\section*{First-order bandgap reference: output voltage and curvature}

\subsection*{Result}

A first-order bandgap reference adds two voltages: the base--emitter voltage $V_{BE}$ of a bipolar transistor and a voltage proportional to absolute temperature (PTAT). The PTAT gain is trimmed so that the slope of the sum vanishes at one temperature $T_0$. Let the saturation current vary as $T^{\eta}\exp(-qV_{G0}/kT)$ and the collector current as $T^{\alpha}$. Then
\begin{equation}
V_{\mathrm{ref}}(T)=V_{G0}+(\eta-\alpha)\frac{kT}{q}\left[1+\ln\frac{T_0}{T}\right],
\label{eq:result}
\end{equation}
\begin{equation}
\frac{d^2V_{\mathrm{ref}}}{dT^2}=-(\eta-\alpha)\frac{k}{qT}.
\label{eq:curv}
\end{equation}
Here $q>0$ is the elementary charge, $k$ is the Boltzmann constant and $T$ is the absolute temperature. We write $m=\eta-\alpha$ and take $m>0$. The curvature is then negative at every $T$ in the model, so the output has its maximum at $T_0$.

\subsection*{Circuit and premises}

Two npn transistors, $Q_1$ and $Q_2$, carry equal collector currents $I_C$ in forward operation. The emitter area of $Q_2$ is $N$ times that of $Q_1$, and saturation current is proportional to area. Both obey
\begin{equation}
I_C=I_S\exp\!\left(\frac{qV_{BE}}{kT}\right).
\label{eq:junction}
\end{equation}
Dividing the two junction laws gives
\begin{equation}
\Delta V_{BE}=V_{BE1}-V_{BE2}=\frac{kT}{q}\ln N .
\label{eq:ptat}
\end{equation}
This voltage is placed across a temperature-independent resistor, and the resulting current is copied to both collectors. Hence $I_C\propto T$ and $\alpha=1$: this is the PTAT bias. The derivations keep $\alpha$ general. With a temperature-independent gain $K$, and with $V_{BE}$ denoting the voltage of $Q_1$, the output is
\begin{equation}
V_{\mathrm{ref}}=V_{BE}+K\,\Delta V_{BE}=V_{BE}+G\frac{kT}{q},\qquad G=K\ln N .
\label{eq:sum}
\end{equation}
Referred to their values $I_{S0}$ and $I_{C0}$ at $T_0$, the currents of $Q_1$ are
\begin{equation}
I_S=I_{S0}\left(\frac{T}{T_0}\right)^{\eta}\exp\!\left[-\frac{qV_{G0}}{k}\left(\frac1T-\frac1{T_0}\right)\right],\qquad
I_C=I_{C0}\left(\frac{T}{T_0}\right)^{\alpha}.
\label{eq:laws}
\end{equation}

\subsection*{Derivation A: write out the voltage, then fix the gain}

Solve the junction law (\ref{eq:junction}) for $V_{BE}$ and insert the currents (\ref{eq:laws}):
\begin{equation}
V_{BE}=\frac{kT}{q}\left[\ln\frac{I_{C0}}{I_{S0}}-m\ln\frac{T}{T_0}+\frac{qV_{G0}}{k}\left(\frac1T-\frac1{T_0}\right)\right].
\end{equation}
Let $V_{BE0}=(kT_0/q)\ln(I_{C0}/I_{S0})$ be the base--emitter voltage at $T_0$. Multiplying out gives
\begin{equation}
V_{BE}(T)=V_{G0}\left(1-\frac{T}{T_0}\right)+V_{BE0}\frac{T}{T_0}-m\frac{kT}{q}\ln\frac{T}{T_0}.
\label{eq:vbe}
\end{equation}
Add the PTAT term and differentiate:
\begin{equation}
\frac{dV_{\mathrm{ref}}}{dT}=\frac{V_{BE0}-V_{G0}}{T_0}-\frac{mk}{q}\left[1+\ln\frac{T}{T_0}\right]+\frac{Gk}{q}.
\end{equation}
At $T=T_0$ the logarithm vanishes. Setting the slope to zero there fixes the gain:
\begin{equation}
\frac{Gk}{q}=\frac{V_{G0}-V_{BE0}}{T_0}+\frac{mk}{q}.
\label{eq:gain}
\end{equation}
Multiply this by $T$ and add it to (\ref{eq:vbe}). The terms in $V_{G0}T/T_0$ cancel, and so do those in $V_{BE0}T/T_0$. What remains is
\begin{equation}
V_{\mathrm{ref}}(T)=V_{G0}+m\frac{kT}{q}-m\frac{kT}{q}\ln\frac{T}{T_0},
\end{equation}
which is (\ref{eq:result}). Its first derivative is $-(mk/q)\ln(T/T_0)$, and a second differentiation gives (\ref{eq:curv}).

\subsection*{Derivation B: follow the tangent's intercept}

This route never writes $V_{BE}(T)$ in closed form and never solves for the gain. It starts from the logarithmic slopes of the currents,
\begin{equation}
\lambda_S=\frac{d\ln I_S}{d\ln T}=\eta+\frac{qV_{G0}}{kT},\qquad
\lambda_C=\frac{d\ln I_C}{d\ln T}=\alpha .
\end{equation}
Take the logarithm of the junction law (\ref{eq:junction}) and apply $T\,d/dT$ to both sides:
\begin{equation}
\lambda_C=\lambda_S+\frac{q}{k}\left(\frac{dV_{BE}}{dT}-\frac{V_{BE}}{T}\right).
\end{equation}
Rearranged, this reads
\begin{equation}
V_{BE}-T\frac{dV_{BE}}{dT}=\frac{kT}{q}(\lambda_S-\lambda_C)=V_{G0}+m\frac{kT}{q}.
\label{eq:intercept}
\end{equation}
The left side is the value at zero temperature of the straight line tangent to $V_{BE}$ at $T$. A term $cT$ with constant $c$ contributes $cT-Tc=0$ to it. The PTAT voltage therefore drops out, and the same equation holds for the reference:
\begin{equation}
V_{\mathrm{ref}}-T\frac{dV_{\mathrm{ref}}}{dT}=V_{G0}+m\frac{kT}{q}.
\label{eq:refintercept}
\end{equation}
At $T_0$ the slope is zero, so the output there follows at once:
\begin{equation}
V_{\mathrm{ref}}(T_0)=V_{G0}+m\frac{kT_0}{q}.
\label{eq:target}
\end{equation}
Differentiating (\ref{eq:refintercept}) gives $-T\,d^2V_{\mathrm{ref}}/dT^2=mk/q$, which is the curvature (\ref{eq:curv}).

The function is now rebuilt from its value, its zero slope and its curvature by Taylor's theorem with integral remainder:
\begin{equation}
V_{\mathrm{ref}}(T)=V_{\mathrm{ref}}(T_0)-\frac{mk}{q}\int_{T_0}^{T}\frac{T-x}{x}\,dx .
\end{equation}
The integral equals $T\ln(T/T_0)-T+T_0$, so
\begin{equation}
V_{\mathrm{ref}}(T)=V_{\mathrm{ref}}(T_0)-\frac{mk}{q}\left[T\ln\frac{T}{T_0}-T+T_0\right].
\label{eq:drop}
\end{equation}
Inserting (\ref{eq:target}) cancels the terms in $T_0$ outside the logarithm and returns (\ref{eq:result}).

\subsection*{Silicon reference trimmed at 300 K}

The parameter $V_{G0}$ belongs to the saturation-current law and differs from the gap at $T_0$ divided by $q$. To connect the two, let $I_S\propto T^{\eta}\exp[-E_g(T)/kT]$ with a linear gap,
\begin{equation}
E_g(T)=E_g(T_0)-s(T-T_0).
\end{equation}
Then $E_g(T)/kT=[E_g(T_0)+sT_0]/kT-s/k$. The last term gives a constant factor $\exp(s/k)$ in $I_S$, which $I_{S0}$ absorbs. Therefore
\begin{equation}
qV_{G0}=E_g(T_0)+sT_0 .
\end{equation}
The silicon gap is 1.12 eV at 300 K (compiled value, Wing 2021). With an assumed gap slope $s=$ 0.27 meV/K, $V_{G0}$ is 1.201 V. We also assume $\eta=$ 3.5 and $V_{BE0}=$ 0.65 V, and choose $N=$ 8. PTAT bias sets $\alpha=1$, so $m=$ 2.5. The numbers below are those of this model.

\begin{itemize}
\item The output at $T_0$ is 1.266 V, which lies 64.6 mV above $V_{G0}$.
\item By (\ref{eq:intercept}), $V_{BE}$ falls at 2.05 mV/K at $T_0$.
\item By (\ref{eq:gain}), the required gain is $G=$ 23.8, or $K=$ 11.5.
\item The curvature at $T_0$ is negative, with magnitude 0.718 $\mu$V/K$^2$.
\end{itemize}

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $V_{\mathrm{ref}}$ (V) & drop below $V_{\mathrm{ref}}(T_0)$ (mV)\\
\hline
250 & 1.2647 & 0.952\\
300 & 1.2656 & 0\\
350 & 1.2648 & 0.852
\end{tabular}
\end{center}

The drop is larger on the cold side. With $x=(T-T_0)/T_0$ and $|x|<1$, the bracket in (\ref{eq:drop}) is
\begin{equation}
T_0\left[(1+x)\ln(1+x)-x\right]=T_0\left[\frac{x^2}{2}-\frac{x^3}{6}+\frac{x^4}{12}-\cdots\right].
\end{equation}
The odd terms are negative for $x>0$ and positive for $x<0$, while the even terms are the same for both signs.

\subsection*{Two consequences for design}

\textbf{Trim target.} Suppose the gain is set so that the output at $T_0$ misses (\ref{eq:target}) by $\delta$. A change of gain adds a term proportional to $T$, so the output gains $\delta\,T/T_0$ and its slope at $T_0$ becomes $\delta/T_0$. Putting $E_g(T_0)/q$ in place of $V_{G0}$ makes $\delta=-sT_0/q$. In the model this is an error of 81 mV downwards, and it leaves a slope of magnitude 0.270 mV/K.

\textbf{Bias law.} Replacing a constant collector current ($\alpha=0$) by a PTAT current ($\alpha=1$) lowers $m$ from $\eta$ to $\eta-1$. The curvature magnitude shrinks by the factor $(\eta-1)/\eta=$ 0.714, and the trim target falls by $kT_0/q=$ 25.9 mV.

The plot below shows the output relative to its value at $T_0$ for both bias laws, with $\eta=$ 3.5 and each reference trimmed to zero slope at $T_0=$ 300 K. Both curves have their maximum at $T_0$ and fall further on the cold side, and the PTAT curve is the flatter one.

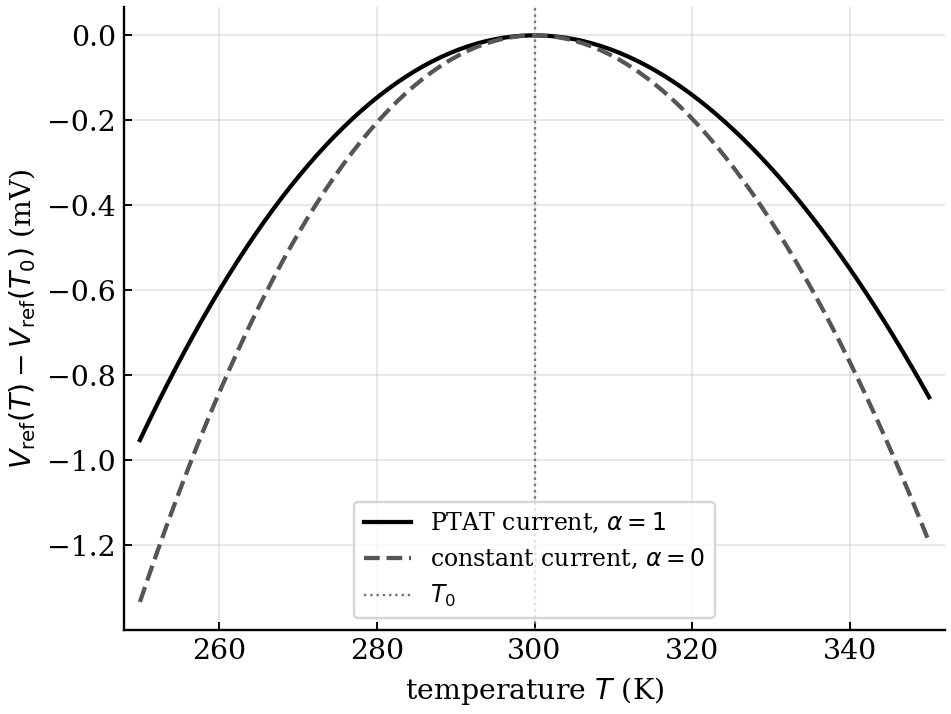

\subsection*{What each route assumes}

\textbf{Both routes} use the exponential junction law with unit ideality factor, an added voltage strictly proportional to $T$, and zero total slope at $T_0$.

\textbf{Derivation A} uses the current laws (\ref{eq:laws}), with constant $\eta$, $\alpha$ and $V_{G0}$, over the whole interval between $T_0$ and $T$. It needs them from the first step, because it inserts them into the logarithm before imposing the trim condition.

\textbf{Derivation B} needs differentiable currents and separates local from global premises. The output at $T_0$ is $(kT_0/q)(\lambda_S-\lambda_C)$, with both logarithmic slopes taken at $T_0$, whatever the currents do elsewhere. The curvature at a given temperature follows from constant $\eta$, $\alpha$ and $V_{G0}$ near that temperature. The shape away from $T_0$ is derived with these parameters constant over the whole interval, as in Derivation A.